\section*{Solution key: choosing the bias of a two-cell overlay target}

\textbf{Problem.} A model memory-stack target is read in the infrared. Both cells have grating pitch $P=$ 1000~nm. The upper grating is shifted against the lower one by $OV+d$ in cell 1 and by $OV-d$ in cell 2, where $OV$ is the overlay and $d$ the programmed bias. With $o=2\pi\,OV/P$ and $b=2\pi d/P$, the mean asymmetries are
\begin{equation}
A_1=K\sin(o+b),\qquad A_2=K\sin(o-b).
\label{eq:signals}
\end{equation}
The factor $K>0$ is common to both cells and unknown to the evaluation. Each asymmetry is the difference of the photon counts in the two first orders, divided by their known mean sum $N=$ 40000 per cell. The counts are independent and Poisson distributed. Find the bias in $0<d\le P/4$ that gives the smallest first-order variance of $OV$ at a design overlay of 20~nm. For the numbers, take an assumed $K=$ 0.2.

\textbf{Noise.} The variance of a difference of independent Poisson counts is the sum of their means, here $N$. Division by $N$ gives each asymmetry the variance $\sigma^2=N/N^2=1/N$, equal in both cells.

\subsection*{Wrong attempt (the answer is false)}

The difference of the two signals is
\begin{equation}
D=A_1-A_2=2\sin b\,K\cos o,
\label{eq:difference}
\end{equation}
and its noise is $\sigma_D=\sqrt2\,\sigma$. The phase error is taken to be the relative error of this signal:
\begin{equation}
\sigma_o=\frac{\sigma_D}{D}=\frac{\sigma}{\sqrt{2}\,\sin b\,K\cos o}
\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}
The largest signal then gives the smallest error, so $b=\pi/2$ and $d=P/4=$ 250~nm. The claimed overlay precision is $P\sigma_o/(2\pi)=$ 2.84~nm. \textbf{Both the bias and the precision are wrong.}

\subsection*{Symptom}

Put $b=\pi/2$ into Eq.~(\ref{eq:signals}):
\begin{equation}
A_1=K\cos o,\qquad A_2=-K\cos o.
\label{eq:degenerate}
\end{equation}
The second cell repeats the first with reversed sign. An overlay of 20~nm with $K=$ 0.2 gives the same mean signals as zero overlay with $K=$ 0.1984. The two readings fix the product $K\cos o$ and cannot separate its factors.

\subsection*{Faulty line}

The fault is Eq.~(\ref{eq:wrong}). It replaces the sensitivity of the signals to $o$ by the size of a signal. A change in $D$ can come from $K$ as well as from $o$, so a precise value of $D$ does not by itself give a precise value of $o$.

\subsection*{Mended derivation}

For $0<b<\pi/2$, the sum and difference of the signals eliminate $K$:
\begin{equation}
\tan o=\tan b\,\frac{A_1+A_2}{A_1-A_2}.
\label{eq:estimator}
\end{equation}
This fixes $o$ uniquely within $|o|<\pi/4$. For the noise, small changes of Eq.~(\ref{eq:signals}) obey
\begin{equation}
\delta A_1=\sin(o+b)\,\delta K+K\cos(o+b)\,\delta o,
\end{equation}
\begin{equation}
\delta A_2=\sin(o-b)\,\delta K+K\cos(o-b)\,\delta o.
\end{equation}
Multiply the first by $\sin(o-b)$, the second by $\sin(o+b)$, and subtract the first product from the second. The terms in $\delta K$ cancel, and
\begin{equation}
\delta o=\frac{\sin(o+b)\,\delta A_2-\sin(o-b)\,\delta A_1}{K\sin 2b}.
\end{equation}
The noises are independent with equal variance, and $\sin^2(o+b)+\sin^2(o-b)=1-\cos2o\,\cos2b$. Hence
\begin{equation}
\mathrm{Var}(o)=\frac{\sigma^2}{K^2}\,
\frac{1-\cos 2o\,\cos 2b}{\sin^2 2b}.
\label{eq:variance}
\end{equation}
As $b\to\pi/2$ the numerator tends to $1+\cos2o>0$ and the denominator to zero, so the variance diverges.

Let $0<|o|<\pi/4$, $q=\cos2o$ and $c=\cos2b$. The bias-dependent factor is $f(c)=(1-qc)/(1-c^2)$, with
\begin{equation}
f'(c)=\frac{2c-q-qc^2}{(1-c^2)^2}.
\end{equation}
The numerator vanishes at $c=(1\pm\sin2|o|)/q$. These roots are positive and have product 1, so the smaller one lies in $0<c<1$ and the larger one above 1. On $-1<c<1$, $f'$ changes from negative to positive at the smaller root, which is therefore the global minimum:
\begin{equation}
\cos2b=\frac{1-\sin2|o|}{\cos2|o|}
=\tan\!\left(\frac{\pi}{4}-|o|\right).
\label{eq:optimum}
\end{equation}
In terms of lengths,
\begin{equation}
d_{\mathrm{opt}}=\frac{P}{4\pi}\arccos\!\left[\tan\!\left(\frac{\pi}{4}-\frac{2\pi|OV|}{P}\right)\right],
\qquad 0<|OV|<\frac P8 .
\end{equation}
Inserting Eq.~(\ref{eq:optimum}) into Eq.~(\ref{eq:variance}) gives
\begin{equation}
\mathrm{Var}_{\min}(o)=\frac{\sigma^2}{K^2}\,\frac{1+\sin2|o|}{2}.
\label{eq:minimum}
\end{equation}

\subsection*{Size of the error}

The design overlay corresponds to $o=$ 0.126~rad. The correct bias is $d_{\mathrm{opt}}=$ 54.4~nm, so the wrong answer is too large by 196~nm. The lowest first-order standard deviation of the overlay is 3.14~nm. The wrong attempt claimed a smaller value, at a bias where the variance diverges.

The plot below shows the first-order standard deviation of the overlay against the bias, from the mended derivation and from the wrong attempt, for $OV=$ 20~nm, $K=$ 0.2 and $N=$ 40000. The mended curve has its minimum at $d_{\mathrm{opt}}$ and rises steeply towards $d=P/4$, while the wrong one keeps falling.

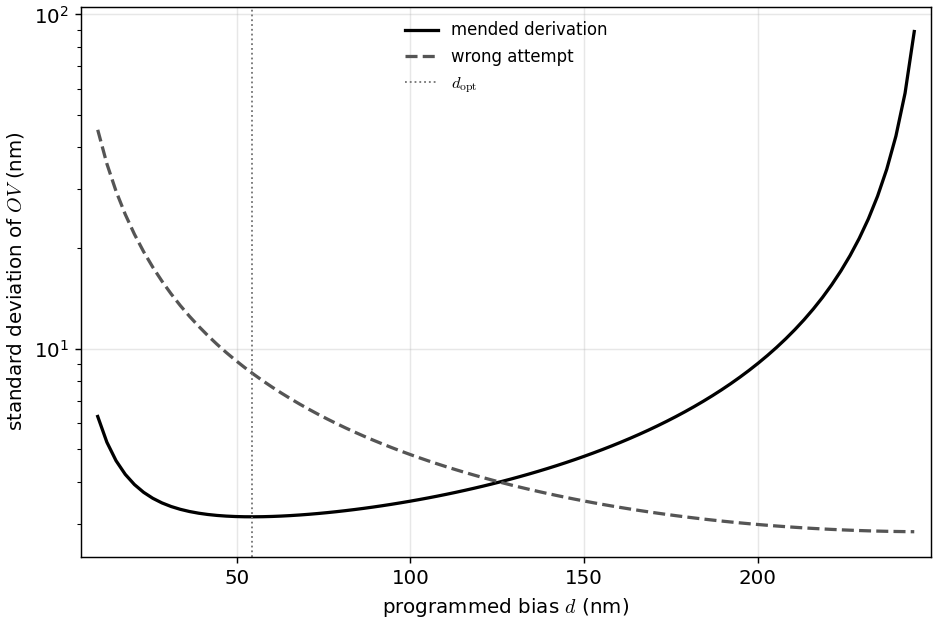

The cost in photons shows at a bias of 240~nm, close to $P/4$. Since $\sigma^2=1/N$, matching the first-order variance of the optimum there takes 200 times as many photons per cell. At $d=P/4$ itself, no photon number suffices, because the mean signals do not determine $o$.